## Appendix: Ohmic damping of a voltage-biased silicon beam

### A.1 Problem

A doped silicon beam, aligned with [100] and clamped at both ends, has length $L$ = 60 µm, width $b$ = 5 µm and thickness $h$ = 2 µm in the direction of motion. When undeflected, it lies at a distance $g$ = 200 nm from a rigid electrode. A constant bias $V$ = 10 V is applied between beam and electrode through leads of total length $\ell$ = 1000 µm and cross-section $A$ = 5 µm². For the elastic constants take the compiled values for silicon, $c_{11}$ = 165.64 GPa and $c_{12}$ = 63.94 GPa (Oses 2018).

Four further parameters are assumed, so the numerical results belong to this model:

- mass density $\rho$ = 2300 kg/m³;
- lead resistivity $\rho_e$ = 0.1 Ω cm;
- stray capacitance $C_p$ = 50 fF, directly in parallel with the gap;
- quality factor $Q_i$ = 20000 from all losses other than the leads.

Treat the beam as an Euler–Bernoulli beam in uniaxial stress, without axial tension, and describe its static and dynamic deflections by the fundamental mode shape. Beam and electrode are equipotentials, and the leads form one lumped resistance $R$. The gap is a vacuum with the local parallel-plate capacitance and no fringing field. The vibration is small enough for linearisation about equilibrium.

(a) Derive the damping added by $R$ for weak electromechanical coupling.

(b) Find the operating point and the coupling strength.

(c) Find the quality factor and the frequency shift.

(d) Find the resistance of greatest loss, and the resistances for which the ohmic quality factor is at least $Q_*$ = 10000.

(e) Bound the error of the weak-coupling formula.

### A.2 Solution

**(a) Damping formula.** Let $x$ be the midpoint displacement towards the electrode, $m$ and $k_m$ the modal mass and elastic stiffness, and $q$ the charge on the total capacitance $C(x)$, which includes $C_p$. Primes denote derivatives with respect to $x$. The stored energy is

$$U(x,q)=\tfrac12k_mx^2+\frac{q^2}{2C(x)} .$$

Newton's law with the force $-\partial U/\partial x$ and a background damping coefficient $\gamma$, together with Kirchhoff's voltage law, gives

$$m\ddot x+\gamma\dot x+k_mx=\frac{q^2C'}{2C^2},\qquad R\dot q=V-\frac qC . \tag{A1}$$

No current flows in equilibrium, so the operating point is independent of $R$:

$$q_0=C(x_0)V,\qquad k_mx_0=\tfrac12V^2C'(x_0). \tag{A2}$$

From here on, $C$, $C'$ and $C''$ without an argument are taken at $x_0$. Putting $x=x_0+\delta x$ and $q=q_0+\delta q$ in (A1) and keeping linear terms gives

$$m\,\delta\ddot x+\gamma\,\delta\dot x+k\,\delta x=\frac{VC'}{C}\,\delta q,\qquad RC\,\delta\dot q+\delta q=VC'\,\delta x . \tag{A3}$$

Here $k$ is the stiffness at fixed charge,

$$k=\left.\frac{\partial^2U}{\partial x^2}\right|_{x_0,q_0}=k_m-\tfrac12V^2C''+\frac{(VC')^2}{C}. \tag{A4}$$

Define

$$\omega_0=\sqrt{\frac km},\qquad \kappa^2=\frac{(VC')^2}{kC},\qquad u=\omega_0RC,\qquad \gamma=\frac{m\omega_0}{Q_i}.$$

For motion proportional to $e^{st}$, the second of equations (A3) gives $\delta q=VC'\delta x/(1+sRC)$. The first then contains the dynamic stiffness $k[1-\kappa^2/(1+sRC)]$. This tends to $k$ for fast motion and to the fixed-voltage stiffness $k(1-\kappa^2)$ for slow motion. With $p=s/\omega_0$, free vibration obeys

$$\left(p^2+\frac{p}{Q_i}+1\right)(1+up)=\kappa^2 . \tag{A5}$$

We define the quality factor by $1/Q=-2\,\mathrm{Re}\,p/|p|$ for the oscillating root. For $\kappa^2\ll1$ and $Q_i\gg1$, put $p=i+\delta$. To first order, $(2i\delta+i/Q_i)(1+iu)=\kappa^2$, so that

$$\delta=-\frac{1}{2Q_i}-\frac{\kappa^2}{2}\,\frac{u+i}{1+u^2}.$$

The real part gives $1/Q=1/Q_i+1/Q_R$, with the ohmic contribution

$$\boxed{\frac1{Q_R}=\frac{(VC')^2}{kC}\,\frac{\omega_0RC}{1+(\omega_0RC)^2}} \tag{A6}$$

The imaginary part gives the shift from the fixed-charge frequency $f_0=\omega_0/2\pi$:

$$\frac{\Delta f}{f_0}=-\frac{\kappa^2}{2(1+u^2)} . \tag{A7}$$

An energy balance identifies the loss as Joule heat. For $\delta x=X\cos\omega_0t$, the periodic charge response is

$$\delta q=VC'X\,\frac{\cos\omega_0t+u\sin\omega_0t}{1+u^2},$$

and the heat released in one cycle is

$$\Delta W=\oint R\,(\delta\dot q)^2\,dt=\frac{\pi\omega_0R\,(VC'X)^2}{1+u^2}.$$

The source does no net work over a cycle, because $V\oint dq=0$, so this heat is drawn from the motion. With the vibration energy $W=kX^2/2$, the ratio $\Delta W/(2\pi W)$ reproduces (A6).

**(b) Operating point.** Inverting the cubic stiffness matrix for uniaxial stress along [100] gives Young's modulus,

$$E=\frac{(c_{11}-c_{12})(c_{11}+2c_{12})}{c_{11}+c_{12}},$$

which is 130.0 GPa. Let $\xi$ be the position along the beam in units of $L$. The clamped–clamped mode, normalised to unity at the midpoint, is $\phi(\xi)=\psi(\xi)/\psi(1/2)$, where

$$\psi=\cosh\beta\xi-\cos\beta\xi-\frac{\cosh\beta-\cos\beta}{\sinh\beta-\sin\beta}\,(\sinh\beta\xi-\sin\beta\xi).$$

Here $\beta$ = 4.730 is the first positive root of $\cos\beta\cosh\beta=1$. The integral $I_2=\int_0^1\phi^2d\xi$ equals 0.3965, and integration by parts gives $\int_0^1(d^2\phi/d\xi^2)^2d\xi=\beta^4I_2$. The kinetic and bending energies therefore yield

$$m=\rho bhL\,I_2,\qquad k_m=\frac{Ebh^3\beta^4I_2}{12L^3},$$

that is, $m$ = 5.47 × 10⁻¹³ kg and $k_m$ = 398.2 N/m.

With $C_0=\varepsilon_0bL/g$ = 13.3 fF, the capacitance and its derivatives of order $n\ge1$ are

$$C(x)=C_p+C_0\int_0^1\frac{d\xi}{1-x\phi/g},\qquad \frac{d^nC}{dx^n}=\frac{n!\,C_0}{g^n}\int_0^1\frac{\phi^n\,d\xi}{(1-x\phi/g)^{n+1}} .$$

Iterating the force balance (A2) from $x_0=0$ gives $x_0$ = 4.52 nm. At this deflection the quantities entering (A4) and (A6) are as follows.

| Quantity | Value |
|---|---|
| $C$ | 63.4 fF |
| $C'$ | 3.60 × 10⁻⁸ F/m |
| $C''$ | 0.279 F/m² |
| $VC'$ | 3.60 × 10⁻⁷ C/m |
| $V^2C''/2$ | 13.9 N/m |
| $(VC')^2/C$ | 2.04 N/m |
| $k$ | 386.3 N/m |

The unit of $(VC')^2/C$ is $\mathrm{C^2/(m^2\,F)=J/m^2=N/m}$, so the coupling is a pure number:

$\kappa^2$ = (2.04 N/m)/(386.3 N/m) = 0.00528.

The fixed-voltage stiffness $k(1-\kappa^2)$ = 384.3 N/m is positive, so the equilibrium is stable against pull-in. The fixed-charge resonance lies at $\omega_0$ = 2.66 × 10⁷ s⁻¹, or $f_0$ = 4.23 MHz.

**(c) Quality factor.** The leads have $R=\rho_e\ell/A$ = 200 kΩ. The charging time is

$RC$ = (200 kΩ)(63.4 fF) = 12.7 ns,

so $u$ = 0.337. Equation (A6) gives $1/Q_R$ = 0.00160, or **$Q_R$ = 626**. Adding the background loss gives **$Q$ = 607**, and the leads account for 97.0 % of the total damping. By (A7), the resonance lies 10.0 kHz below $f_0$.

**(d) Greatest loss and permitted resistances.** At fixed bias and geometry, $\kappa^2$, $\omega_0$ and $C$ do not depend on $R$, which enters (A6) through $u$. The identity

$$\frac12-\frac{u}{1+u^2}=\frac{(1-u)^2}{2(1+u^2)}$$

shows that the loss is greatest at $\omega_0RC=1$, where $1/Q_R=\kappa^2/2$. For this beam the maximum lies at **$R=1/(\omega_0C)$ = 593 kΩ**, with $Q_R$ = 379.

On the two sides of the maximum, (A6) reduces to

$$\frac1{Q_R}\simeq\frac{\omega_0R\,(VC')^2}{k}\quad(u\ll1),\qquad \frac1{Q_R}\simeq\frac{(VC')^2}{k\,\omega_0RC^2}\quad(u\gg1).$$

In the first limit the motion fixes the current through the leads, and the loss grows as $R$. In the second it fixes the voltage across them, and the loss falls as $1/R$.

The requirement $Q_R\ge Q_*$ reads $u/(1+u^2)\le\eta$, with $\eta=1/(\kappa^2Q_*)$ = 0.0189. Since $\eta<1/2$, it excludes the interval between the roots

$$u_\pm=\frac{1\pm\sqrt{1-4\eta^2}}{2\eta}.$$

The resistance must therefore satisfy **$R\le$ 11.2 kΩ or $R\ge$ 31.3 MΩ**. With the given lead dimensions, the lower range requires a resistivity of at most 0.00562 Ω cm.

A single valley, with its floor at $Q_R$ = 379 for $R$ = 593 kΩ, appears when $Q_R$ and the total $Q$ are plotted against $R$ at fixed geometry and $V$ = 10 V. The given leads, with $R$ = 200 kΩ, lie close to this floor, and $Q_R$ climbs to $Q_*$ only at 11.2 kΩ on one side and 31.3 MΩ on the other. The total $Q$ follows $Q_R$ inside the valley, but far from it bends towards the background value $Q_i$ = 20000.

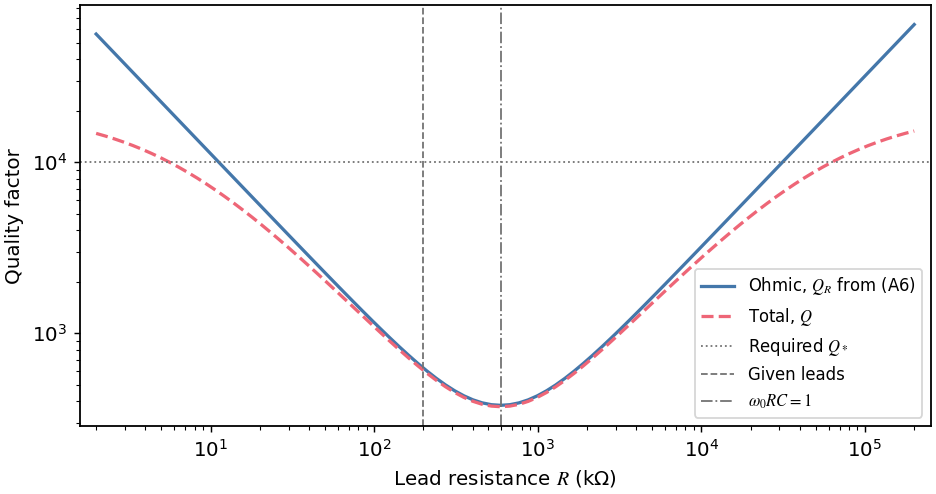

**(e) Error of the weak-coupling formula.** Set $1/Q_i=0$ to isolate the ohmic loss. Equation (A5) becomes

$$up^3+p^2+up+1-\kappa^2=0 .$$

For $0<\kappa^2<8/9$ its discriminant is negative at every $u>0$, so it has an oscillating pair of roots and one real root $p=-w/u$, where

$$1-w=\frac{\kappa^2u^2}{u^2+w^2},\qquad 1-\kappa^2<w<1 .$$

The three roots have the sum $-1/u$ and the product $-(1-\kappa^2)/u$. The oscillating pair thus has $2\,\mathrm{Re}\,p=-(1-w)/u$ and $|p|^2=(1-\kappa^2)/w$. Without expansion in $\kappa^2$, its quality factor $\tilde Q_R$ follows from

$$\frac1{\tilde Q_R}=\frac{\kappa^2u}{u^2+w^2}\sqrt{\frac{w}{1-\kappa^2}} . \tag{A8}$$

Dividing (A8) by (A6) gives

$$\frac{Q_R}{\tilde Q_R}=\frac{1+u^2}{w^2+u^2}\sqrt{\frac{w}{1-\kappa^2}} .$$

Both factors exceed unity, and the first is less than $1/w^2$. Using $w>1-\kappa^2$, we obtain

$$1<\frac{Q_R}{\tilde Q_R}<\frac{1}{(1-\kappa^2)^2}.$$

At the given bias, (A6) therefore overestimates the model's ohmic quality factor by less than 1.06 % for any $R$. For the given leads, (A8) yields $\tilde Q_R$ = 623.8, against $Q_R$ = 625.9 from (A6), a difference of 0.34 %.